APPENDIX. STREAMING POTENTIAL OF CO2-DOSED HIGH-RESISTIVITY WATER IN A CAPILLARY

Problem

Ultrapure water flows through a PFA capillary, modelled as a long insulating tube with a uniform wall. Its two ends are electrically isolated, so no net current flows in the steady state. CO2 dissolved upstream lowers the resistivity of the water. Find

(a) the streaming potential as a function of bulk conductivity and surface conductance;
(b) its value without CO2, and the upper bound set by wall conduction;
(c) the CO2 concentration that lowers its magnitude to 5 V.

Given conditions
• inner radius a = 0.25 mm, length L = 1 m
• pressure drop ΔP = P(inlet) − P(outlet) = 50 kPa
• temperature T = 298 K

Assumed model parameters, all independent of the CO2 dose
• relative permittivity εr = 78, viscosity η = 0.0009 Pa s, density d = 1000 kg/m³
• zeta potential ζ = −20 mV, surface conductance Ks = 10⁻⁹ S
• ion product of water Kw = 10⁻⁸ mol²/m⁶
• first dissociation constant of dissolved CO2, K1 = 4.5 × 10⁻⁴ mol/m³
• molar conductivities ΛH = 0.035, ΛB = 0.0045 and ΛOH = 0.020 S m²/mol for H⁺, HCO₃⁻ and OH⁻
• laminar flow for Reynolds numbers below 2000

The solution is ideal, and the model has no second dissociation of CO2. Ks is the excess conductance of the wall region over bulk water, measured at ΔP = 0. It includes ion migration and the current carried by electroosmotic flow.

Conventions: current is positive from inlet to outlet, and V = φ(outlet) − φ(inlet). The double-layer potential ψ(r) is zero in neutral bulk water and equals ζ at the slip plane r = a.

Solution

(a) The formula

Fully developed laminar flow with no slip at r = a has the pressure-driven velocity

u(r) = ΔP (a² − r²)/(4ηL).

Its mean is ΔP a²/(8ηL) = 0.434 m/s. The Reynolds number, 2a d × mean velocity/η, is 241, which meets the laminar criterion.

With uniform permittivity ε = εr ε0 and a uniform axial field, Poisson's equation gives the charge density

ρ(r) = −(ε/r) d(r dψ/dr)/dr.

The streaming current is the integral of ρu over the cross-section:

Is = ∫₀ᵃ ρ u 2πr dr = −2πε ∫₀ᵃ u [d(r dψ/dr)/dr] dr.

Integrate by parts. The boundary term vanishes because u(a) = 0 and r dψ/dr = 0 on the axis. With du/dr = −ΔP r/(2ηL),

Is = −[πεΔP/(ηL)] ∫₀ᵃ r² (dψ/dr) dr.

A second integration by parts gives

Is = −[πa²εΔP/(ηL)] (ζ − ⟨ψ⟩), where ⟨ψ⟩ = (2/a²) ∫₀ᵃ ψ r dr.

When the Debye length λ is much smaller than a, ψ differs from zero in a thin layer at the wall, and ⟨ψ⟩ is dropped against ζ:

Is = −πa²εζΔP/(ηL).

The potential difference V drives a conduction current through the bulk cross-section πa² and along the wall perimeter 2πa:

Ic = −(πa²κ + 2πaKs) V/L,

where κ is the bulk conductivity. Setting Is + Ic = 0 and dividing by πa²/L gives

V = −εζΔP/[η(κ + 2Ks/a)],
|V| = ε|ζ|ΔP/[η(κ + 2Ks/a)].

The length cancels. Since ζ is negative, V is positive: the outlet is at the higher potential.

(b) Water without CO2

The permittivity is ε = 6.91 × 10⁻¹⁰ F/m. Define

J = ε|ζ|ΔP/η = 7.67 × 10⁻⁴ A/m.

The units are (F/m)(V)(Pa)/(Pa s) = C/(m s) = A/m. Division by a conductivity in S/m then gives volts.

Without CO2, charge balance requires [H⁺] = [OH⁻] = √Kw = 1.00 × 10⁻⁴ mol/m³. Hence

κ₀ = (ΛH + ΛOH)√Kw = 5.50 × 10⁻⁶ S/m,

a resistivity of 1.82 × 10⁵ Ω m. The wall contributes

2Ks/a = 8.00 × 10⁻⁶ S/m.

Therefore

|V₀| = J/(κ₀ + 2Ks/a) = 56.8 V.

Setting Ks = 0 would give J/κ₀ = 140 V instead.

To expose the bound, write the result of (a) as

|V| = Vmax/[1 + κa/(2Ks)], Vmax = ε|ζ|ΔP a/(2ηKs) = 95.9 V.

At fixed ζ and Ks, |V| stays below Vmax for every κ > 0. With Ks = 0, by contrast, the formula grows in proportion to the bulk resistivity 1/κ. The two conduction paths carry equal currents at κ = 2Ks/a, where |V| = Vmax/2.

With wall conduction, |V| levels off below Vmax as κ falls, whereas with Ks = 0 it keeps rising as 1/κ. The plot shows both cases for a = 0.25 mm, ΔP = 50 kPa and ζ = −20 mV, with Ks = 10⁻⁹ S in the curve that includes the wall. The curves approach each other at high κ; the part to the left of κ₀ lies below the conductivity of the water without CO2 and shows only the limit of the formula.

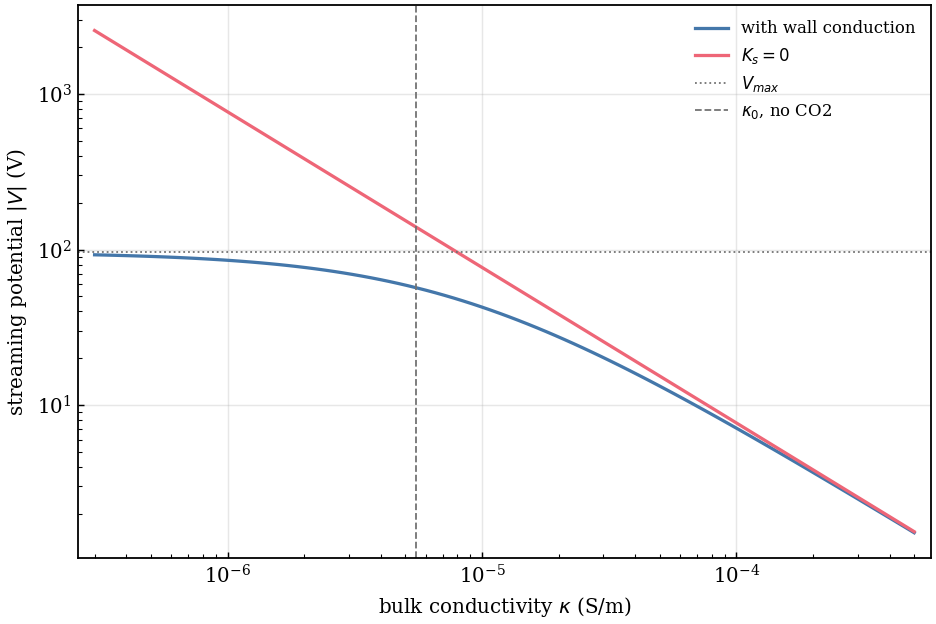

Check of the thin-layer premise. For monovalent ions at bulk cation concentration n, linearising the Boltzmann factors in eψ/(kBT) turns Poisson's equation into ∇²ψ = ψ/λ², with

λ = √[ε kB T/(2 NA e² n)].

For n = √Kw this is λ = 0.959 µm, so a/λ = 261. The solution regular on the axis is ψ = ζ I₀(r/λ)/I₀(a/λ), where I₀ and I₁ are modified Bessel functions. Its mean obeys

⟨ψ⟩/ζ = 2λ I₁(a/λ)/[a I₀(a/λ)] = 0.00765.

In this linearised model, with e|ζ|/(kBT) = 0.779, dropping ⟨ψ⟩ raises |V₀| by the fraction 0.00771 of its value with ⟨ψ⟩ retained.

(c) CO2 dose for the target voltage

Solve the formula for the bulk conductivity at |V| = 5 V:

κ = J/|V| − 2Ks/a = 1.45 × 10⁻⁴ S/m,

a resistivity of 6870 Ω m.

Let h = [H⁺] and b = [HCO₃⁻]. The ion product gives [OH⁻] = Kw/h, and charge balance gives b = h − Kw/h. The conductivity is then

κ = ΛH h + ΛB (h − Kw/h) + ΛOH Kw/h.

Multiplication by h yields

(ΛH + ΛB)h² − κh + (ΛOH − ΛB)Kw = 0.

Because b cannot be negative, h ≥ √Kw. The product of the two positive roots is Kw(ΛOH − ΛB)/(ΛH + ΛB), which is less than Kw for the assumed data. The smaller root therefore lies below √Kw and is rejected. The larger one is

h = {κ + √[κ² − 4(ΛH + ΛB)(ΛOH − ΛB)Kw]}/[2(ΛH + ΛB)] = 0.00368 mol/m³.

This gives b = 0.00368 mol/m³. The dissociation equilibrium K1 = hb/[CO2] fixes the undissociated part, [CO2] = hb/K1 = 0.0301 mol/m³. The total dissolved CO2 is

c = b + hb/K1 = 0.0338 mol/m³.

Since h exceeds √Kw, the Debye length is shorter than without CO2: 0.158 µm.

Answer

(a) |V| = ε|ζ|ΔP/[η(κ + 2Ks/a)], with the outlet positive for negative ζ.
(b) |V₀| = 56.8 V without CO2; the upper bound from wall conduction is 95.9 V.
(c) A total CO2 concentration of 0.0338 mol/m³ lowers the magnitude to 5 V.

These values belong to the model capillary with the assumed parameters. They rest on steady, fully developed laminar flow, λ ≪ a, isolated ends, and ζ and Ks that do not change with dose.